\section*{Bond energy from the wedge-opening crack length}

\subsection*{Problem}

Two (001) silicon wafers, each of thickness $h=725\,\mu\mathrm{m}$, are joined by hydrophilic direct bonding and not annealed. A blade of thickness $d$ pushed between them opens a crack that runs along $[110]$ with a straight front. The crack length $a$ is the distance from the line of blade contact to the tip. The crack is imaged, and the image is taken to show the wafers as separate where their gap exceeds an unknown threshold $w$. The visible length $L$, read from the contact line, is therefore shorter than $a$.

Five blades give the following readings, made up for the exercise and rounded as data are.

\begin{center}
\begin{tabular}{lccccc}
\hline
$i$ & 1 & 2 & 3 & 4 & 5\\
\hline
$d_i$ ($\mu$m) & 50 & 100 & 150 & 200 & 300\\
$L_i$ (mm) & 19.1 & 27.2 & 34.0 & 39.1 & 48.4\\
\hline
\end{tabular}
\end{center}

Each $L_i$ has an independent error of zero mean and standard deviation $\sigma=0.2$~mm, rounding included. The thickness $h$, common to both wafers, has standard uncertainty $\sigma_h=3\,\mu\mathrm{m}$. The blade thicknesses share one calibration factor of relative uncertainty $e_d=1\,\%$.

Find the bond energy $\Gamma$, the threshold $w$ and their uncertainties. Convention: $\Gamma$ is the work needed to separate unit area of the bond; counted per free surface it is $\gamma=\Gamma/2$.

\subsection*{Forward model}

Premises:
\begin{itemize}
\item The wafers are linearly elastic and free of stress before the blade enters.
\item Each arm is a slender beam ($h\ll a$, $d\ll a$) without shear deformation, clamped at the tip and not curved along the front.
\item The blade exerts a normal line force on each arm. No other force acts across the open gap.
\item The crack has advanced until the energy release rate $G$ equals $\Gamma$, which is the same for all readings.
\end{itemize}

\paragraph{Modulus.} Bending produces a strain $\varepsilon$ along $[110]$, none along the front, and a strain $\eta$ along $[001]$. In the cubic axes $\varepsilon_{11}=\varepsilon_{22}=\varepsilon_{12}=\varepsilon/2$ and $\varepsilon_{33}=\eta$, so the energy density is
\begin{equation}
W=\tfrac14\,(C_{11}+C_{12}+2C_{44})\,\varepsilon^2+C_{12}\,\varepsilon\eta+\tfrac12\,C_{11}\eta^2 .
\end{equation}
Free wafer faces require $\partial W/\partial\eta=0$, or $\eta=-C_{12}\varepsilon/C_{11}$. Then $W=\tfrac12\bar E\varepsilon^2$ with
\begin{equation}
\bar E=\frac{C_{11}+C_{12}}{2}+C_{44}-\frac{C_{12}^2}{C_{11}} .
\end{equation}
The compiled values $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa (Oses 2018) give $\bar E=169.6$~GPa. We assign to $\bar E$ an assumed relative uncertainty $e_E=1\,\%$. The bending stiffness per unit width is $D=\bar Eh^3/12$.

\paragraph{Energy release rate.} Let $s$ run from the tip towards the blade. The deflection $u(s)$ of one arm obeys $u''''=0$, with $u(0)=u'(0)=0$ at the clamp and $u(a)=d/2$, $u''(a)=0$ at the blade. Hence
\begin{equation}\label{eq:shape}
u=\frac d4\,\xi^2(3-\xi),\qquad \xi=\frac sa .
\end{equation}
The two arms store, per unit width,
\begin{equation}
U=2\cdot\frac D2\int_0^a (u'')^2\,\mathrm ds=\frac{3Dd^2}{4a^3}.
\end{equation}
A blade at rest does no work, so
\begin{equation}\label{eq:G}
G=-\left(\frac{\partial U}{\partial a}\right)_{d}=\frac{3\bar E d^2h^3}{16\,a^4}.
\end{equation}
$G$ falls as $a$ grows, so the equilibrium $G=\Gamma$ is stable. Logarithmic differentiation gives, to first order,
\begin{equation}\label{eq:sens}
\frac{\delta\Gamma}{\Gamma}=\frac{\delta\bar E}{\bar E}+3\,\frac{\delta h}{h}+2\,\frac{\delta d}{d}-4\,\frac{\delta a}{a}.
\end{equation}
A small relative error in $a$ enters four times over, and a length read too short makes $\Gamma$ too large.

Take the second blade as reference, $d_0=d_2$, and call its crack length $A$. Equation~\eqref{eq:G} becomes
\begin{equation}\label{eq:A}
a=Ax,\qquad x=\sqrt{\frac{d}{d_0}},\qquad \Gamma=\frac{3\bar E d_0^2h^3}{16\,A^4}.
\end{equation}

\paragraph{Hidden length.} The gap is $2u$. By \eqref{eq:shape} it reaches $w$ at the root $\xi_w$, between 0 and 1, of
\begin{equation}\label{eq:cubic}
\tfrac12\,\xi_w^2(3-\xi_w)=\frac wd .
\end{equation}
With $a^2=A^2d/d_0$, the hidden length $s_w=a\xi_w$ is
\begin{equation}\label{eq:hidden}
s_w=\frac{c}{\sqrt{1-\xi_w/3}},\qquad c=A\sqrt{\frac{2w}{3d_0}} .
\end{equation}
For $w\ll d$ it tends to $c$, which is the same for every blade: the curvature of the gap at the tip, $2u''(0)=3d/a^2=3d_0/A^2$, does not depend on $d$. In this limit the readings lie on a straight line,
\begin{equation}\label{eq:line}
L=Ax-c .
\end{equation}
The slope fixes $\Gamma$. The ratio $r=c/A$ fixes $w=\tfrac32 d_0r^2$.

\subsection*{Inversion}

Minimise $\chi^2=\sum_i(L_i-Ax_i+c)^2/\sigma^2$ over $A$ and $c$, with $N=5$ readings. Write $\bar x$ and $\bar L$ for the means and $S=\sum_i(x_i-\bar x)^2$. The normal equations give
\begin{equation}\label{eq:fit}
A=\frac1S\sum_i(x_i-\bar x)L_i,\qquad c=A\bar x-\bar L .
\end{equation}
Here $\bar x=1.216$, $S=0.6113$ and $\bar L=33.56$~mm, so $A=28.62$~mm and $c=1.23$~mm. Therefore
\begin{equation}
\Gamma=0.181\ \mathrm{J/m^2},\qquad w=0.28\,\mu\mathrm{m}.
\end{equation}

The table lists the fitted crack lengths, the residuals $L_i-(Ax_i-c)$, and the apparent energies $\Gamma_i^{\mathrm{app}}$ obtained by putting $L_i$ for $a$ in \eqref{eq:G}.

\begin{center}
\begin{tabular}{cccc}
\hline
$i$ & $a_i=Ax_i$ (mm) & residual (mm) & $\Gamma_i^{\mathrm{app}}$ (J/m$^2$)\\
\hline
1 & 20.23 & $0.09$ & 0.228\\
2 & 28.62 & $-0.19$ & 0.221\\
3 & 35.05 & $0.18$ & 0.204\\
4 & 40.47 & $-0.14$ & 0.207\\
5 & 49.56 & $0.06$ & 0.199\\
\hline
\end{tabular}
\end{center}

The minimum is $\chi^2=2.5$, against an expectation of $N-2=3$. The smallest $a/h$ is 28 and the smallest $a/d$ is 165, in keeping with the slender-beam premise.

To check the limit $w\ll d$, solve \eqref{eq:cubic} for each blade with the fitted $w$. The excess $s_w-c$ is largest for the thinnest blade, $13\,\mu\mathrm{m}$, which is below a tenth of $\sigma$. Adding each excess to its $L_i$ and repeating \eqref{eq:fit} raises $\Gamma$ by $0.1\,\%$. We keep the straight line.

\subsection*{Propagation of errors}

By \eqref{eq:fit}, $A$ is linear in the readings, with weights $(x_i-\bar x)/S$. The squared weights sum to $1/S$. The weights themselves sum to zero, so $A$ and $\bar L$ are uncorrelated. Thus
\begin{equation}
\sigma_A=\frac{\sigma}{\sqrt S},\qquad
\sigma_c=\sigma\sqrt{\frac1N+\frac{\bar x^2}{S}},
\end{equation}
which gives $\sigma_A=0.26$~mm and $\sigma_c=0.32$~mm.

The blade calibration rescales $d_0$ and all $d_i$ alike. It leaves the $x_i$ and $A$ unchanged and reaches $\Gamma$ through $d_0^2$ in \eqref{eq:A}. Taking the four sources of error as independent, with the factors of \eqref{eq:sens},
\begin{equation}\label{eq:budget}
\left(\frac{\sigma_\Gamma}{\Gamma}\right)^2=\left(\frac{4\sigma}{A\sqrt S}\right)^2+(2e_d)^2+\left(\frac{3\sigma_h}{h}\right)^2+e_E^2 .
\end{equation}

\begin{center}
\begin{tabular}{lccc}
\hline
source & relative error (\%) & factor & effect on $\Gamma$ (\%)\\
\hline
slope $A$ & 0.89 & 4 & 3.6\\
blade calibration & 1.00 & 2 & 2.0\\
wafer thickness & 0.41 & 3 & 1.2\\
modulus & 1.00 & 1 & 1.0\\
\hline
\end{tabular}
\end{center}

The total is $4.4\,\%$, and the length readings supply $66\,\%$ of the variance. For these data and the assumed $e_E$,
\begin{equation}
\Gamma=(0.181\pm 0.008)\ \mathrm{J/m^2},\qquad
\gamma=(0.090\pm 0.004)\ \mathrm{J/m^2}.
\end{equation}
Repeating the readings reduces the first term of \eqref{eq:budget} and leaves the other three, which set a floor of $2.6\,\%$.

For the threshold write $r=\bar x-\bar L/A$. Since $\bar L$ and $A$ are uncorrelated, to first order
\begin{equation}
\sigma_r=\frac{\sigma}{A}\sqrt{\frac1N+\frac{(\bar x-r)^2}{S}} .
\end{equation}
The result $r=0.043\pm 0.011$ maps onto $w$ between $0.15$ and $0.43\,\mu\mathrm{m}$. A zero error common to all $L_i$ would go in full into $c$ and change $w$. It would leave $A$ and $\Gamma$ unchanged, because the weights sum to zero.

\subsection*{Cost of ignoring the hidden length}

By \eqref{eq:G} and \eqref{eq:line}, a single reading free of random error gives
\begin{equation}
\Gamma^{\mathrm{app}}=\Gamma\left(1-\frac ca\right)^{-4}=\Gamma\left(1+\frac{4c}{a}+\dots\right).
\end{equation}
The excess over $\Gamma$ is $28\,\%$ for the thinnest blade and $11\,\%$ for the thickest. It has the same sign for every blade, so averaging does not remove it.

Can a thicker blade make the hidden length negligible? The figure shows the five $\Gamma_i^{\mathrm{app}}$ against $d$, with the curve $\Gamma(1-c/a)^{-4}$ for $a=A\sqrt{d/d_0}$ and the fitted $A=28.62$~mm and $c=1.23$~mm. The excess falls only about as $d^{-1/2}$, so over the whole range of blades both the points and the curve stay well above the line $\Gamma=0.181\ \mathrm{J/m^2}$.

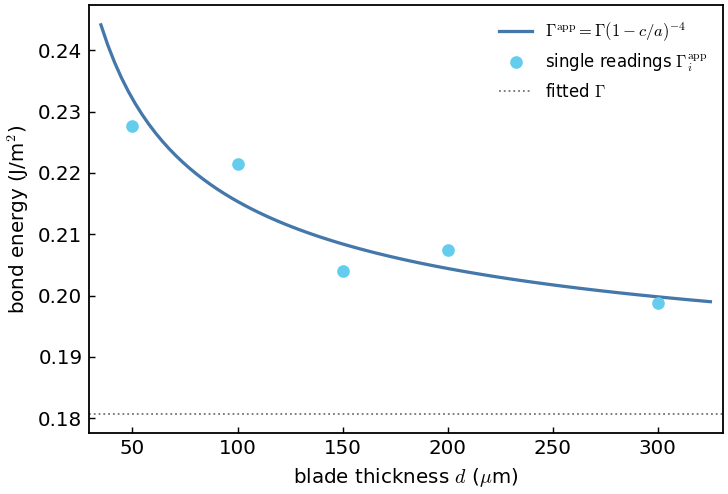

A fit forced through the origin has slope and standard deviation
\begin{equation}
A_0=\frac{\sum_i x_iL_i}{\sum_i x_i^2}=A-c\,\frac{\sum_i x_i}{\sum_i x_i^2},\qquad
\sigma_{A_0}=\frac{\sigma}{\sqrt{\sum_i x_i^2}} .
\end{equation}
It yields $0.206\ \mathrm{J/m^2}$ with a reading error of $1.0\,\%$, yet this value lies $14\,\%$ above the two-parameter result. The misfit shows in $\chi_0^2=\chi^2+(c/\sigma_c)^2=16.9$, against an expectation of $N-1=4$ if $c$ were zero. Fitting $c$ removes this bias and multiplies the standard deviation of the slope by $\left(\sum_i x_i^2/S\right)^{1/2}=3.6$.